Critical phases of mixtures: Gibbs determinants and the Heidemann–Khalil form

A critical phase of a c-component mixture can be located in two ways: with two determinants of the molar Gibbs energy at fixed T and P, or with a null vector and a cubic form of the fugacities at fixed T and V. Both follow from one stability function.

1. Premises and conventions

- The temperature T is fixed and uniform. A uniform phase has volume V, amounts n_i and densities ρ_i = n_i/V > 0, with i = 1…c.
- Its Helmholtz energy is A = V a(ρ), where a is smooth. Interfaces carry no energy.
- Subscripts on a denote derivatives with respect to densities: a_i = μ_i, a_ij, a_ijk. The matrix of the a_ij is H.
- A phase is at the limit of stability if H has no negative eigenvalue and det H = 0. The zero eigenvalue is taken to be simple, with null vector u, so H u = 0.
- A critical phase is a phase at the limit of stability that is still stable against small changes of density.
- The fugacity f_i is defined by μ_i = μ_i°(T) + RT ln(f_i/f°).

2. The stability function

Let fractions ε_k of the volume change their densities by δ^k. Conservation of matter requires Σ_k ε_k δ^k = 0. Define

D(δ) = a(ρ+δ) − a(ρ) − Σ_i μ_i δ_i.

The linear terms cancel in the sum over the fractions, so the change of Helmholtz energy is

ΔA/V = Σ_k ε_k D(δ^k).

If D ≥ 0 for all small δ, no small change lowers A. If D(δ) < 0 for some small δ, give that change to a fraction ε and −εδ/(1−ε) to the rest. Since D starts at second order, ΔA/V = ε D(δ) + O(ε²), which is negative for small ε. Stability against small changes therefore means D ≥ 0 near δ = 0.

3. The cubic condition

Expand D at the limit of stability along δ = s u + s² w, with w any fixed vector. Because H u = 0, the terms in s² and the cross terms in s³ vanish:

D = (s³/6) C + O(s⁴), C = Σ_ijk a_ijk u_i u_j u_k.

If C ≠ 0, one sign of s makes D negative. A critical phase thus satisfies

H u = 0 and C = 0.

These conditions are necessary. The next order gives a sufficient one. With b_i = Σ_jk a_ijk u_j u_k, the coefficient of s⁴ is

(1/24) Σ_ijkl a_ijkl u_i u_j u_k u_l + ½ Σ_i w_i b_i + ½ Σ_ij w_i a_ij w_j.

It is smallest where H w = −b/2. This equation is solvable because u·b = C = 0. The minimum is

S = (1/24) Σ_ijkl a_ijkl u_i u_j u_k u_l + ¼ Σ_i w_i b_i.

H is positive in the directions complementary to u, so minimising D over them at given s leaves S s⁴ + O(s⁵). If S > 0, the phase is stable against small changes.

4. The Heidemann–Khalil form

At fixed T and V, ∂²A/∂n_i∂n_j = a_ij/V and ∂³A/∂n_i∂n_j∂n_k = a_ijk/V². Since ∂A/∂n_i = μ_i, the definition of the fugacity gives

Q_ij = (∂ ln f_i/∂n_j)_(T,V) = a_ij/(V RT),
(∂² ln f_i/∂n_j∂n_k)_(T,V) = a_ijk/(V² RT).

Put Δn = V u. The conditions of section 3 become

Σ_j Q_ij Δn_j = 0 with Δn ≠ 0,
Σ_ijk (∂² ln f_i/∂n_j∂n_k)_(T,V) Δn_i Δn_j Δn_k = 0.

5. From densities to the molar Gibbs energy

Let ρ, μ_i and P belong to the phase under test. A trial phase has molar volume v and mole fractions x_i, of which x_1…x_(c−1) are independent. Its densities are x_i/v. Euler's relation a(ρ) = −P + Σ_i μ_i ρ_i turns v D into

Φ(v,x) = A_m(v,x) + P v − Σ_i μ_i x_i,

where A_m is the molar Helmholtz energy.

Let J be the matrix of derivatives of the densities with respect to (v, x_1…x_(c−1)). D and its gradient vanish at the tested phase, so the second-derivative matrix of Φ there is v JᵀHJ. Furthermore |det J| = v^−(c+1): the composition columns contribute v^−(c−1) and the volume column v^−2.

Now assume mechanical stability, Φ_vv = −(∂P/∂v)_(T,x) > 0. Then Φ_v = 0 defines v(x) at the fixed pressure P. Inserting it gives

Φ(v(x),x) = g(x) − Σ_i μ_i x_i,

with g the molar Gibbs energy at T and P. The subtracted sum is linear in x, so second and higher derivatives are those of g:

g_ij = Φ_ij − Φ_iv Φ_jv/Φ_vv.

This is a Schur complement. With L = det(g_ij), the determinant of second derivatives of Φ equals Φ_vv L, and hence

det H = v^(c+2) Φ_vv L.

So det H = 0 is equivalent to L = 0.

The null vector carries over as well. Write u = J(v̇,ξ). The volume row of the null equation reads Φ_vv v̇ + Σ_j Φ_vj ξ_j = 0, so v̇ is the change of v along the isobar. The remaining rows give Σ_j g_ij ξ_j = 0. Here ξ ≠ 0, since ξ = 0 would force v̇ = 0.

Follow the isobar along x + sξ. In density space this is a curve with tangent u. Its curvature enters the third derivative of D only through H u and the gradient of D, both zero. The factor v in Φ = v D adds only terms with lower derivatives of D along the curve, which also vanish. Therefore

Σ_ijk g_ijk ξ_i ξ_j ξ_k = v C.

6. The second Gibbs determinant

Let G be the matrix of the g_ij, with L = 0. Its zero eigenvalue is simple because that of H is. From G adj(G) = L·1 = 0, every column of adj(G) is a multiple of ξ. Since adj(G) is symmetric and nonzero,

adj(G)_ij = κ ξ_i ξ_j, κ ≠ 0.

(For c = 2, G is a single number and adj(G) = 1.) Jacobi's formula for the derivative of a determinant gives, at constant T and P,

∂L/∂x_j = Σ_ik adj(G)_ik g_ikj = κ Σ_ik g_ikj ξ_i ξ_k.

Let M be L with row r replaced by the derivatives ∂L/∂x_j. The cofactors of that row are those of G, namely κ ξ_r ξ_j. Expansion along the row gives

M = κ² ξ_r Σ_ijk g_ijk ξ_i ξ_j ξ_k = κ² ξ_r v C.

Choose a row with ξ_r ≠ 0. Then L = 0 and M = 0 are equivalent to the Heidemann–Khalil conditions. A row with ξ_r = 0 gives M = 0 whatever C is and tests nothing.

7. Illustration: a Peng–Robinson model of the CO2–N2 kind

Component 1 stands for CO2 and component 2 for N2. The parameters are assumed: a_11 = 0.4 and a_22 = 0.15 J m³/mol², b_1 = 27 and b_2 = 24 cm³/mol. (In this section a_11, a_22 and a_12 are attraction parameters.) They are also assumed independent of temperature, with a_12 = √(a_11 a_22). The results are those of this model. The prescribed mole fraction of component 2 is 0.1.

With b = Σ_i x_i b_i and a_m = Σ_ij x_i x_j a_ij, the equation of state is

P = RT/(v−b) − a_m/(v² + 2bv − b²).

Use r_i = b_1 ρ_i, r = r_1 + r_2, η = r_1 + (b_2/b_1) r_2, q = √(a_22/a_11) and θ = a_11/(b_1 RT). Apart from terms linear in the densities, b_1/(RT) times the Helmholtz energy density is φ = φ0 − θ φ1, with

φ0 = Σ_i r_i (ln r_i − 1) − r ln(1−η),
φ1 = (r_1 + q r_2)²/(2√2 η) · ln[(1+(1+√2)η)/(1+(1−√2)η)].

Let H0 and H1 be the second-derivative matrices of φ0 and φ1 in r_1 and r_2. The matrix H0 − θH1 is proportional to Q, so it has the same null vector.

Step 1: find θ at given r. H0 is positive definite. For a direction d, with σ = d_1 + d_2 and τ = d_1 + (b_2/b_1) d_2, the Cauchy inequality Σ_i d_i²/r_i ≥ σ²/r bounds its quadratic form below by [σ/√r + √r τ/(1−η)]². Equality requires d proportional to (r_1, r_2), and then the square is positive for d ≠ 0. On cooling from high temperature, θ grows from zero, and stability is first lost at the smallest positive root of det(H0 − θH1) = 0:

θ = 2 det H0/[m + √(m² − 4 det H0 det H1)],
m = H0_11 H1_22 + H0_22 H1_11 − 2 H0_12 H1_12.

Step 2: form the null vector. Δn is proportional to (1, w), with w = −φ_12/φ_22.

Step 3: solve the cubic condition for r:

φ_111 + 3φ_112 w + 3φ_122 w² + φ_222 w³ = 0.

The solution is r = 0.2687, with θ = 6.119 and w = 0.0309. Hence

T = a_11/(b_1 R θ) = 291.2 K,
v = b_1/r = 100 cm³/mol,
P = 7.76 × 10⁶ Pa.

Step 3 is illustrated by plotting the left side of the cubic condition against r, with the mole fraction of component 2 held at 0.1 and with θ and w taken from steps 1 and 2 at each r. Every point of the curve is thus at the limit of stability, but the cubic form is negative at low density and positive at high density. It vanishes only at the crossing, r = 0.2687.

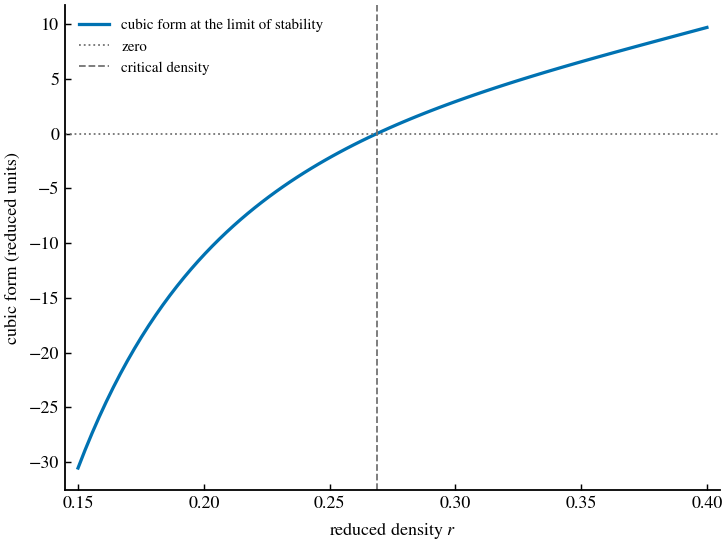

Step 4: check stability. For this binary, w may be taken as (0, t) in section 3, with t = −β/(2φ_22) and β = φ_112 + 2φ_122 w + φ_222 w². Then

S = (1/24)(φ_1111 + 4φ_1112 w + 6φ_1122 w² + 4φ_1222 w³ + φ_2222 w⁴) − β²/(8φ_22) = 4.78

in reduced units. It is positive, so the phase is stable against small changes and is a critical phase of the model. Here Φ_vv > 0 also holds, so the molar form applies. For two components it reads L = ∂²g/∂x² = 0 and M = ∂³g/∂x³ = 0 at constant T and P, and the same state satisfies both.